Percolation slope of capacitor breakdown: limits and scaling

The statement. A film of thickness d and area S consists of independent columns of cubic cells of side a. At time t each cell is defective with probability λ = (t/τ)^m. While any given column is unlikely to be fully defective, the probability of breakdown by time t takes the Weibull form

F₀ = 1 − exp[−(t/η)^b],  b = md/a,  η = τ(S/a²)^(−1/b),  (1)

with slope b and scale life η.

At "independent columns". The premises are these. Cells turn defective independently and stay defective, with m > 0 and 0 ≤ t ≤ τ. There are n = d/a cells in a column and N = S/a² columns, both whole numbers. The film breaks down when all n cells of some column are defective; defects in different columns do not combine. When one of d, S, a, m and τ is varied, the others are held fixed, and derivatives treat n and N as continuous.

The example is a ZrO₂ capacitor film with d = 5 nm, described by the assumed values a = 1 nm and m = 0.4 and an assumed area S = 1.0 × 10⁵ nm². Then n = 5, N = 1.0 × 10⁵, b = 2.0 and η = 0.00316 τ. All numbers below belong to this model.

At "thickness d and area S". The five quantities t, τ, d, a and S carry two dimensions, so they form three pure groups: t/τ, n and N. Dimensional analysis leaves the breakdown probability F as some function of these and of m. Independence fixes the function. A column is fully defective with probability

p = λⁿ = (t/τ)^b,  b = mn,

and the film survives if every column does:

1 − F = (1 − p)^N.  (2)

Thus m and n enter through their product. Replacing ln(1 − p) by −p gives 1 − F = exp(−Np), and Np = (t/η)^b gives (1).

At "slope". Define the Weibull ordinate W = ln[−ln(1 − F)] and the local slope β = dW/d ln t. From (2), W = ln N + ln[−ln(1 − p)]. Since dp/d ln t = bp,

β = bp/[−(1 − p) ln(1 − p)].  (3)

The area shifts the curve without changing its slope. At early times the denominator is p(1 − p/2 − p²/6 − …), so

β = b(1 + p/2 + 5p²/12 + …).

At late times put q = 1 − p. Then β = b(1 − q)/[q ln(1/q)], which diverges as t approaches τ, where every cell is defective.

Take the crossover as the point where β exceeds b by a tenth. Equation (3) places it at p = 0.171. In the example this is t = 0.414 τ, well beyond η, and the defective fraction there is λ = 0.703. The expansion parameter is therefore p. A low defect density suffices, because p ≤ λ, but it is not required.

At "probability of breakdown". A second crossover in time lies at Np = 1, that is, at t = η. Below it the binomial expansion of (2) gives

F = Np[1 − (N − 1)p/2 + …],

a power law t^b in which the column probabilities add. Around and above it, put z = Np = (t/η)^b and expand at fixed z for large N:

ln(1 − F) = −z − z²/(2N) − …,

F − F₀ = z² exp(−z)/(2N) + ….

The leading difference peaks at z = 2, where it equals 2/(e²N). This is 2.71 × 10⁻⁶ in the example, and it contains neither n nor m.

At "scale life", small and large areas. Let T be the time at which F = 1 − 1/e. Equation (2) gives

T = τ[1 − exp(−1/N)]^(1/b) = η[1 − 1/(2bN) + …].  (4)

For a single column F = p, and with the example's slope T = 0.795 τ, whereas η = τ. To first order the relative correction in (4) falls to one per cent at N = 50/b, an area of 25 nm² in the example. At the full area it is 2.5 × 10⁻⁶. In the large-area regime η ∝ S^(−1/b), so a tenfold area divides the life by 3.16.

At "b = md/a", thin and thick films. At t = η we have p = 1/N. The defective fraction λ* at that time, and the life itself, are

λ* = N^(−1/n) = exp(−d₁/d),  d₁ = a ln N,

η/τ = N^(−1/b) = exp(−d₂/d),  d₂ = (a/m) ln N.

For d ≪ d₁ the film breaks down with an exponentially small fraction of its cells defective. The thin end is n = 1, where the first defect causes breakdown and b = m. For d ≫ d₁ the fraction is λ* = 1 − d₁/d + …, so nearly all cells are defective at breakdown. For d ≫ d₂ the life saturates as η = τ(1 − d₂/d + …).

Setting p = 1/N thus gives the defective fraction λ* and the life η/τ the same dependence on thickness, plotted here with a = 1 nm, m = 0.4 and S = 1.0 × 10⁵ nm² held fixed and n treated as continuous. Both are exponentially small in thin films, pass through 1/e at d₁ and d₂ respectively, and approach unity in thick films. On the logarithmic axis the curve of the life is that of the fraction shifted to larger thickness by the factor 1/m = 2.5.

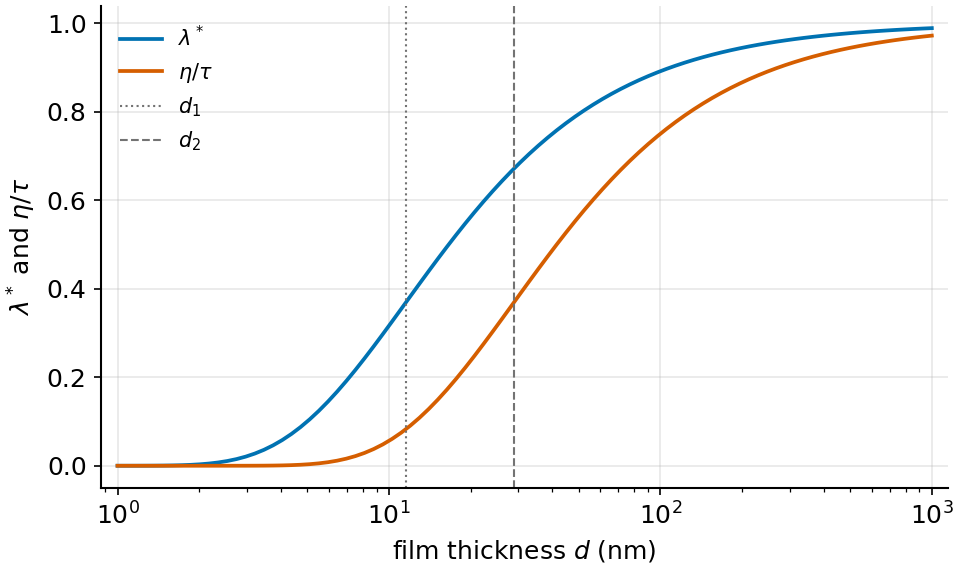

The example has d₁ = 11.5 nm and d₂ = 28.8 nm, and its thickness lies below both. With its a, m and S:

n = 1:  b = 0.4,  λ* = 1.00 × 10⁻⁵,  η/τ = 3.16 × 10⁻¹³
n = 2:  b = 0.8,  λ* = 0.00316,  η/τ = 5.62 × 10⁻⁷
n = 5:  b = 2.0,  λ* = 0.100,  η/τ = 0.00316
n = 10:  b = 4.0,  λ* = 0.316,  η/τ = 0.0562
n = 30:  b = 12.0,  λ* = 0.681,  η/τ = 0.383

At "b", the crossover at unity. The failure rate of surviving films is h = −d ln(1 − F)/dt = Nbp/[t(1 − p)]. Its logarithmic derivative is

d ln h/d ln t = (b − 1 + p)/(1 − p).

For b ≥ 1 the rate rises throughout 0 < t < τ. For b < 1 it falls until p = 1 − b, although defects accumulate all the while. The boundary b = 1 lies at d = a/m, which is 2.5 nm for the example's a and m. Films of one or two cells start with a falling rate, and films of three or more have a rising one.

At "m", small and large exponents. The fraction λ* is independent of m, which converts it into a time through η = τλ*^(1/m). The life is exponentially small for m ≪ (ln N)/n and approaches τ as 1 − (ln N)/(mn) for m ≫ (ln N)/n. This crossover is at m = 2.30 in the example.

The exponent also sets the scatter. Under (1), z is exponentially distributed with unit mean, so the moments of the breakdown time are ⟨t^k⟩ = η^k Γ(1 + k/b). The ratio v of standard deviation to mean obeys

1 + v² = Γ(1 + 2/b)/Γ(1 + 1/b)².

For large b use ln Γ(1 + s) = −γs + π²s²/12 − ζ(3)s³/3 + …, with Euler's constant γ and Riemann's function ζ. The terms in γ cancel, leaving

v = [π/(b√6)] [1 − 6ζ(3)/(π²b) + …].

For small b, Stirling's series gives

1 + v² = 4^(1/b) √(b/π) (1 − b/8 + …).

Narrow and broad distributions meet at b = 1, where v = 1. The example has v = 0.523.

At "cells of side a". Written out, ln(η/τ) = −[a/(md)] ln(S/a²). As a → 0 this tends to zero while b diverges, so F becomes a step at t = τ. The opposite end, a = d, is the single-layer film. Differentiation gives

∂ ln η/∂ ln a = (2 − ln N)/b,

∂ ln η/∂ ln d = ∂ ln η/∂ ln m = (ln N)/b.

Larger cells mean fewer columns, which gives the term 2/b, and shorter columns, which gives −(ln N)/b. The second effect wins for N > e². In the example the sensitivity to a is −4.76, and that to d or m is 5.76.

At "η", what the law determines. One Weibull line supplies two numbers, b and η, for three unknowns, m, a and τ. Changing the area adds nothing, since the shift of η returns b. A second thickness with the same m, a and τ closes the system. For slopes b₁, b₂ and lives η₁, η₂, eliminating τ from (1) gives

ln N = b₁b₂ ln(η₂/η₁)/(b₂ − b₁).

Then a = √(S/N), m follows from either slope, and τ from either life.

At "area", for a memory array. Let M independent, identical capacitors count as failed when the first one breaks down. Equation (2) then holds with MN columns, and in the Weibull limit the failure probability reaches F at

t = τ[−ln(1 − F)/(MN)]^(1/b).

For M = 1 × 10⁹ of the example's capacitors the scale life is 1.00 × 10⁻⁷ τ. A failure probability of 1 × 10⁻⁴ is reached at 1.00 × 10⁻⁹ τ, which is 3.16 × 10⁻⁷ of the scale life of one capacitor. The defective fraction of the cells at that time is 2.51 × 10⁻⁴.